# Phase functions, gauge classes and extinctions in Fourier space

## Statement

**Premises and conventions.** A real density in $d$ dimensions has the absolutely convergent expansion

$$\rho(\mathbf r)=\sum_{\mathbf k\in S}\rho(\mathbf k)\,e^{i\mathbf k\cdot\mathbf r},\qquad \rho(-\mathbf k)=\rho(\mathbf k)^*,\qquad \sum_{\mathbf k\in S}|\rho(\mathbf k)|<\infty .$$

The countable set $S$ contains the wave vectors with $\rho(\mathbf k)\neq0$. Their integer combinations form the Fourier module $L$, which is assumed to have a finite basis over the integers. For $\mathbf k\in L$ outside $S$, $\rho(\mathbf k)=0$. The sign $\equiv$ means equality modulo 1, unless another modulus is named. A function $\chi$ from $L$ to the real numbers modulo 1 is called linear if $\chi(\mathbf k+\mathbf q)\equiv\chi(\mathbf k)+\chi(\mathbf q)$.

Two densities are *indistinguishable* if all their correlation functions agree:

$$C_n(\mathbf r_1,\dots,\mathbf r_n)=\big\langle \rho(\mathbf r_1-\mathbf r)\cdots\rho(\mathbf r_n-\mathbf r)\big\rangle_{\mathbf r},\qquad n=1,2,\dots$$

The bracket is the mean over a ball of $\mathbf r$ whose radius tends to infinity. An orthogonal operation $g$ is a *point symmetry* if $\rho(g\mathbf r)$ is indistinguishable from $\rho(\mathbf r)$. Let $G$ be a finite group of point symmetries.

**Results.**

1. Each $g\in G$ has a unique linear phase function $\Phi_g$ on $L$ with
$$\rho(g\mathbf k)=e^{2\pi i\Phi_g(\mathbf k)}\rho(\mathbf k). \tag{1}$$
2. The phase functions obey
$$\Phi_{gh}(\mathbf k)\equiv\Phi_g(h\mathbf k)+\Phi_h(\mathbf k). \tag{2}$$
3. Passing to an indistinguishable density changes them by a gauge transformation with a linear $\chi$:
$$\Phi'_g(\mathbf k)\equiv\Phi_g(\mathbf k)+\chi(g\mathbf k-\mathbf k). \tag{3}$$
The classes under (3) are the gauge classes. Space-group types are gauge classes, with two classes identified when an automorphism of $L$ that maps $G$ to itself by conjugation carries one into the other.
4. If $g\mathbf k=\mathbf k$ and $\Phi_g(\mathbf k)\not\equiv0$, then $\rho(\mathbf k)=0$. If no $g\in G$ does this at $\mathbf k$, symmetry does not force $\rho(\mathbf k)$ to vanish.
5. The rank-4 octagonal module in the plane, with $G=D_8$ the symmetry group of the regular octagon, has two space-group types, $p8mm$ and $p8gm$. With $\mathbf b_q$ the star vectors defined below, $p8mm$ has no extinctions. In $p8gm$ the extinct vectors are
$$\mathbf k=(n+n'\sqrt2)\,\mathbf b_q,\qquad n\ \text{odd},\ n'\ \text{any integer}. \tag{4}$$

## Proof of the general results

### Correlations in Fourier space

Insert the expansion into $C_n$. The product series converges absolutely and uniformly, so the mean may be taken term by term. The mean of $e^{-i\mathbf K\cdot\mathbf r}$ is 1 for $\mathbf K=0$ and 0 otherwise. Hence

$$C_n=\sum_{\mathbf k_1+\cdots+\mathbf k_n=0}\rho(\mathbf k_1)\cdots\rho(\mathbf k_n)\,e^{i(\mathbf k_1\cdot\mathbf r_1+\cdots+\mathbf k_n\cdot\mathbf r_n)} .$$

Different $n$-tuples give different plane waves in the joint variable $(\mathbf r_1,\dots,\mathbf r_n)$, so a further mean over this variable extracts each coefficient. Two densities $\rho$ and $\rho'$ are therefore indistinguishable exactly when

$$\rho'(\mathbf k_1)\cdots\rho'(\mathbf k_n)=\rho(\mathbf k_1)\cdots\rho(\mathbf k_n)\quad\text{whenever}\quad \mathbf k_1+\cdots+\mathbf k_n=0. \tag{5}$$

### The linear phase

**Lemma.** Condition (5) holds for all $n$ exactly when there is a linear $\chi$ on $L$ with $\rho'(\mathbf k)=e^{2\pi i\chi(\mathbf k)}\rho(\mathbf k)$. This $\chi$ is unique.

*From the phase to (5).* The product of the phase factors is $e^{2\pi i\chi(\mathbf k_1+\cdots+\mathbf k_n)}=e^{2\pi i\chi(0)}=1$.

*From (5) to the phase.* Take $n=2$ with $\mathbf k_1=\mathbf k$ and $\mathbf k_2=-\mathbf k$. Reality turns (5) into $|\rho'(\mathbf k)|^2=|\rho(\mathbf k)|^2$. Both densities thus have the same set $S$, and on $S$ their ratio is a phase factor $e^{2\pi i\chi(\mathbf k)}$. Dividing (5) by its right-hand side for vectors in $S$ gives

$$\chi(\mathbf k_1)+\cdots+\chi(\mathbf k_n)\equiv0\quad\text{if}\quad \mathbf k_1+\cdots+\mathbf k_n=0,\ \mathbf k_j\in S. \tag{6}$$

For $n=2$ this reads $\chi(-\mathbf k)\equiv-\chi(\mathbf k)$.

Since $S=-S$, each $\mathbf k\in L$ is a finite sum $\sum_i\mathbf s_i$ of vectors from $S$. Define $\chi(\mathbf k)\equiv\sum_i\chi(\mathbf s_i)$. If also $\mathbf k=\sum_j\mathbf t_j$, then $\sum_i\mathbf s_i+\sum_j(-\mathbf t_j)=0$, and (6) gives $\sum_i\chi(\mathbf s_i)\equiv\sum_j\chi(\mathbf t_j)$. The definition is independent of the chosen sum. Joining two sums shows linearity. The values on $S$ are fixed by the ratio and $S$ generates $L$, so $\chi$ is unique. $\square$

### Phase functions and their composition

Because $\mathbf k\cdot g\mathbf r=g^{-1}\mathbf k\cdot\mathbf r$, the coefficient of $\rho(g\mathbf r)$ at $\mathbf k$ is $\rho(g\mathbf k)$. The lemma with $\rho'(\mathbf k)=\rho(g\mathbf k)$ gives (1) and the uniqueness of $\Phi_g$. The two densities share the set $S$, so $g^{-1}S=S$ and $gL=L$.

Apply (1) twice:

$$\rho(gh\mathbf k)=e^{2\pi i\Phi_g(h\mathbf k)}\rho(h\mathbf k)=e^{2\pi i[\Phi_g(h\mathbf k)+\Phi_h(\mathbf k)]}\rho(\mathbf k).$$

The bracket is linear in $\mathbf k$, and $\Phi_{gh}$ is unique. This proves (2). With $g=h=1$ it gives $\Phi_1\equiv0$.

### Gauge transformations

Let $\rho'$ be indistinguishable from $\rho$, so that $\rho'(\mathbf k)=e^{2\pi i\chi(\mathbf k)}\rho(\mathbf k)$. Then

$$\rho'(g\mathbf k)=e^{2\pi i\chi(g\mathbf k)}e^{2\pi i\Phi_g(\mathbf k)}\rho(\mathbf k)
=e^{2\pi i[\Phi_g(\mathbf k)+\chi(g\mathbf k)-\chi(\mathbf k)]}\rho'(\mathbf k).$$

Linearity of $\chi$ turns the bracket into (3). By the lemma each linear $\chi$ produces an indistinguishable density, so every transformation (3) occurs.

### Extinctions

If $g\mathbf k=\mathbf k$, equation (1) becomes

$$\big[1-e^{2\pi i\Phi_g(\mathbf k)}\big]\rho(\mathbf k)=0 .$$

For $\Phi_g(\mathbf k)\not\equiv0$ the bracket differs from zero, hence $\rho(\mathbf k)=0$. The condition is the same in every gauge, because $\chi(g\mathbf k-\mathbf k)=\chi(0)\equiv0$.

For the converse, take phase functions that satisfy (2), a linear function $\xi$ on $L$, and a positive, summable weight with $w(g\mathbf k)=w(\mathbf k)=w(-\mathbf k)$. Such a weight is the exponential of minus a positive definite quadratic form in the integer coordinates of $L$, averaged over $G$. Set

$$\rho_\xi(\mathbf k)=\frac{w(\mathbf k)}{|G|}\sum_{g\in G}e^{-2\pi i\Phi_g(\mathbf k)}\,e^{2\pi i\xi(g\mathbf k)} . \tag{7}$$

Linearity gives $\rho_\xi(-\mathbf k)=\rho_\xi(\mathbf k)^*$, so the density is real. For $h\in G$, (2) gives $-\Phi_g(h\mathbf k)\equiv\Phi_h(\mathbf k)-\Phi_{gh}(\mathbf k)$. Therefore

$$\rho_\xi(h\mathbf k)=e^{2\pi i\Phi_h(\mathbf k)}\frac{w(\mathbf k)}{|G|}\sum_{g\in G}e^{-2\pi i\Phi_{gh}(\mathbf k)}e^{2\pi i\xi(gh\mathbf k)}=e^{2\pi i\Phi_h(\mathbf k)}\rho_\xi(\mathbf k),$$

since $gh$ runs through $G$ when $g$ does. The density obeys (1).

Let $G_{\mathbf k}$ be the subgroup that fixes $\mathbf k$, and suppose $\Phi_g(\mathbf k)\equiv0$ on it. The values of $\xi$ on a basis of $L$ range over a torus. Multiply (7) by $e^{-2\pi i\xi(\mathbf k)}$ and average over this torus. Terms with $g\mathbf k\neq\mathbf k$ average to zero, and the rest give $w(\mathbf k)|G_{\mathbf k}|/|G|>0$. So $\rho_\xi(\mathbf k)$ is a nonzero trigonometric polynomial in $\xi$, and its zeros have measure zero. A countable union of such sets also has measure zero. For almost every $\xi$, all coefficients that satisfy the condition are nonzero together. $\square$

## The octagonal plane groups

### Module and point group

Let $\mathbf b_j$ have length $b$ and polar angle $j\pi/4$, with $\mathbf b_{j+4}=-\mathbf b_j$. The module consists of

$$\mathbf k=n_0\mathbf b_0+n_1\mathbf b_1+n_2\mathbf b_2+n_3\mathbf b_3,\qquad n_j\ \text{integer}.$$

If $\mathbf k=0$, its components give $n_0+(n_1-n_3)/\sqrt2=0$ and $n_2+(n_1+n_3)/\sqrt2=0$. Since $\sqrt2$ is irrational, all $n_j$ vanish. The rank is 4 and the coordinates are unique.

The group $D_8$ is generated by the rotation $r$ through $\pi/4$ and the reflection $m$ whose axis lies along $\mathbf b_0$:

$$r\mathbf b_j=\mathbf b_{j+1},\qquad m\mathbf b_j=\mathbf b_{-j},\qquad r^8=m^2=1,\qquad rmr=m .$$

Its 16 elements are $r^p$ and $r^pm$ with $p=0,\dots,7$.

### Removing the phase of the rotation

Choose real representatives $f_j$ of $\Phi_r(\mathbf b_j)$, $j=0,\dots,3$. A gauge with $\Phi'_r\equiv0$ requires

$$\chi(\mathbf b_{j+1})-\chi(\mathbf b_j)\equiv-f_j,\qquad \chi(\mathbf b_4)=-\chi(\mathbf b_0).$$

The first three equations give

$$\chi(\mathbf b_1)\equiv\chi(\mathbf b_0)-f_0,\quad \chi(\mathbf b_2)\equiv\chi(\mathbf b_0)-f_0-f_1,\quad \chi(\mathbf b_3)\equiv\chi(\mathbf b_0)-f_0-f_1-f_2 .$$

The fourth becomes $2\chi(\mathbf b_0)\equiv f_0+f_1+f_2+f_3$, which is solved by $\chi(\mathbf b_0)=\tfrac12(f_0+f_1+f_2+f_3)$. The required gauge thus exists, and (2) then gives $\Phi_{r^p}\equiv0$ for all $p$.

### Two gauge classes

Apply (2) to $rmr=m$ with $\Phi_r\equiv0$. The result is $\Phi_m(r\mathbf k)\equiv\Phi_m(\mathbf k)$. All $\Phi_m(\mathbf b_j)$ therefore equal one number $c$. Since $\mathbf b_4=-\mathbf b_0$, also $c\equiv-c$, so

$$c\equiv0\quad\text{or}\quad c\equiv\tfrac12 .$$

Both values occur. Put $s(\mathbf k)=n_0+n_1+n_2+n_3$, and let $\varepsilon(g)$ be 0 for rotations and 1 for reflections. Define

$$\Phi_g(\mathbf k)\equiv c\,\varepsilon(g)\,s(\mathbf k). \tag{8}$$

Every $g$ permutes the $n_j$ up to signs, so $s(g\mathbf k)$ and $s(\mathbf k)$ have the same parity. Moreover $\varepsilon(gh)$ and $\varepsilon(g)+\varepsilon(h)$ have the same parity. With $2c\equiv0$, (8) satisfies (2).

The two values are not gauge equivalent. A gauge function that keeps $\Phi_r\equiv0$ satisfies $\chi(r\mathbf k)\equiv\chi(\mathbf k)$. By the argument just used for $\Phi_m$, it has one value $u$ on all $\mathbf b_j$, with $u\equiv0$ or $u\equiv\frac12$. Since $m\mathbf b_j$ is again a star vector, $\chi(m\mathbf b_j-\mathbf b_j)\equiv u-u\equiv0$, and $c$ does not change.

An automorphism $\alpha$ of $L$ with $\alpha G\alpha^{-1}=G$ cannot identify them either. If $\Phi_g(\mathbf k)\equiv\chi(g\mathbf k-\mathbf k)$, the transported functions have the same form with $\chi$ replaced by $\chi\circ\alpha^{-1}$. The class that contains zero phase functions is carried into itself. There are two space-group types: $c=0$ is $p8mm$ and $c=\frac12$ is $p8gm$.

### Extinct vectors

A rotation other than the identity fixes $\mathbf k=0$ alone, where every phase function vanishes. It remains to examine the reflections. Since $r(r^pm)r^{-1}=r^{p+2}m$, each is conjugate to $m$ or to $rm$ by a power of $r$.

*Axis along a star vector.* The coordinates of $m\mathbf k$ are $(n_0,-n_3,-n_2,-n_1)$. Hence $m\mathbf k=\mathbf k$ means $n_2=0$ and $n_3=-n_1$, and

$$\mathbf k=n_0\mathbf b_0+n_1(\mathbf b_1-\mathbf b_3)=(n_0+n_1\sqrt2)\,\mathbf b_0,\qquad s(\mathbf k)=n_0 .$$

By (8), $\Phi_m(\mathbf k)\equiv c\,n_0$. For $c=\frac12$ this is nonzero modulo 1 exactly when $n_0$ is odd.

*Axis between two star vectors.* The coordinates of $rm\mathbf k$ are $(n_1,n_0,-n_3,-n_2)$. Invariance means $n_1=n_0$ and $n_3=-n_2$. Then $s(\mathbf k)=2n_0$ and $\Phi_{rm}(\mathbf k)\equiv2cn_0\equiv0$. These axes carry no extinctions.

By (1), $|\rho(r\mathbf k)|=|\rho(\mathbf k)|$, so rotating the first case through all multiples of $\pi/4$ gives (4). For $c=0$ all phases vanish and nothing is extinct.

The extinctions leave the module intact. The vectors $\mathbf b_0+\mathbf b_1$ and $2\mathbf b_0+\mathbf b_1$ are not extinct in $p8gm$, and their difference is $\mathbf b_0$. With their rotated copies they generate $L$. $\square$

## Numerical illustration: one motif in both groups

Consider a model two-dimensional film with $b=2\pi/a$ and an assumed length $a=$ 0.5 nm. Its density is (7) with (8). The assumed motif phases $\xi_j=\xi(\mathbf b_j)$ are

$\xi_0=$ 0.11, $\xi_1=$ 0.23, $\xi_2=$ 0.37, $\xi_3=$ 0.05.

The weight is $w=\exp[-\beta(n_0^2+n_1^2+n_2^2+n_3^2)]$ with an assumed $\beta=$ 0.2. It is invariant because $D_8$ permutes the $n_j$ up to signs.

Since $r^4\mathbf k=-\mathbf k$, the exponentials in (7) pair into cosines:

$$\rho(\mathbf k)=\frac{w(\mathbf k)}{8}\big[A(\mathbf k)+\sigma^{s(\mathbf k)}A(m\mathbf k)\big],\qquad A(\mathbf k)=\sum_{p=0}^{3}\cos2\pi\xi(r^p\mathbf k),$$

with $\sigma=1$ for $p8mm$ and $\sigma=-1$ for $p8gm$. In both groups $\rho(0)=1$.

Radiation of wavelength $\lambda=$ 0.1 nm falls perpendicularly on the film and is scattered once and elastically. The outgoing wave vector has length $2\pi/\lambda$ and in-plane part $\mathbf k$. With $\ell=|\mathbf k|/b$, the angle $\theta$ from the film normal follows from

$$\sin\theta=\frac{|\mathbf k|\lambda}{2\pi}=\frac{\ell\lambda}{a}.$$

The last two columns give $|\rho(\mathbf k)|^2$ for the two groups.

| $\mathbf k$ | $\ell$ | $\theta$ (degrees) | $p8mm$ | $p8gm$ |
|---|---|---|---|---|
| $\mathbf b_0$ | 1 | 11.5 | 0.0566 | 0 |
| $\mathbf b_1-\mathbf b_3$ | 1.41 | 16.4 | 0.0187 | 0.0187 |
| $\mathbf b_0+\mathbf b_1$ | 1.85 | 21.7 | 0.0468 | 0.0468 |
| $\mathbf b_0+\mathbf b_1-\mathbf b_3$ | 2.41 | 28.9 | 0.0398 | 0 |
| $2\mathbf b_0+\mathbf b_1$ | 2.80 | 34.0 | 2.66 × 10⁻⁴ | 0.00305 |

The first and fourth vectors are $(1+0\sqrt2)\mathbf b_0$ and $(1+\sqrt2)\mathbf b_0$. Both have odd $n$ in (4), and the two cosine sums cancel in $p8gm$. The second vector is $\sqrt2\,\mathbf b_0$ with $n=0$, so its coefficient is the same in both groups. The third has even $s$ and likewise keeps its value. The last lies on no reflection axis and has odd $s$; its two cosine sums differ, and the change of sign alters its intensity without removing it. For this model film, the peaks at 11.5 and 28.9 degrees along $\mathbf b_0$ are present in $p8mm$ and absent in $p8gm$.

The plot below shows the intensities of these two peaks as the motif phase $\xi_0$ varies, with $\xi_1=$ 0.23, $\xi_2=$ 0.37, $\xi_3=$ 0.05 and $\beta=$ 0.2 held fixed. In $p8mm$ each intensity vanishes only at isolated values of $\xi_0$, an accident of the motif. In $p8gm$ both stay at zero for every $\xi_0$, as the extinction rule (4) demands.

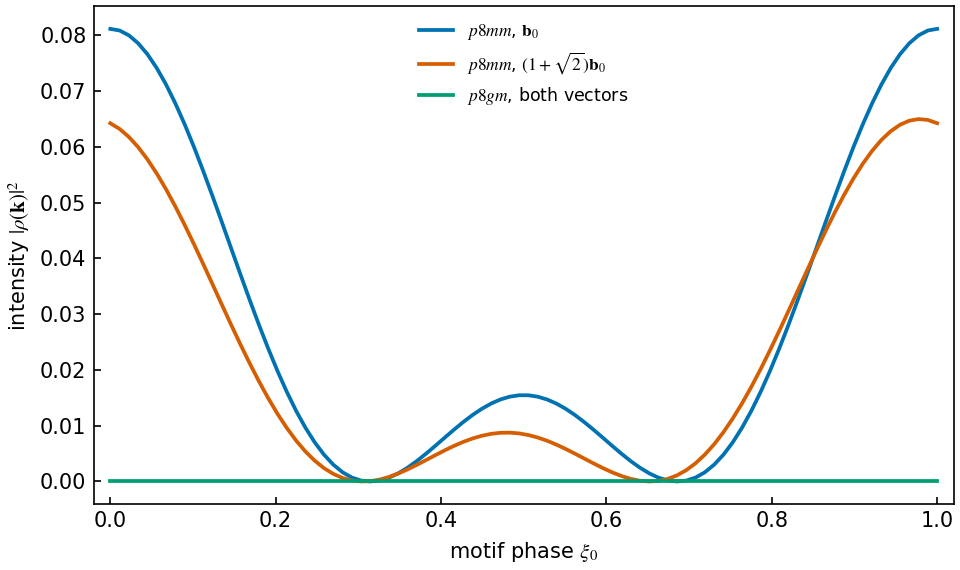

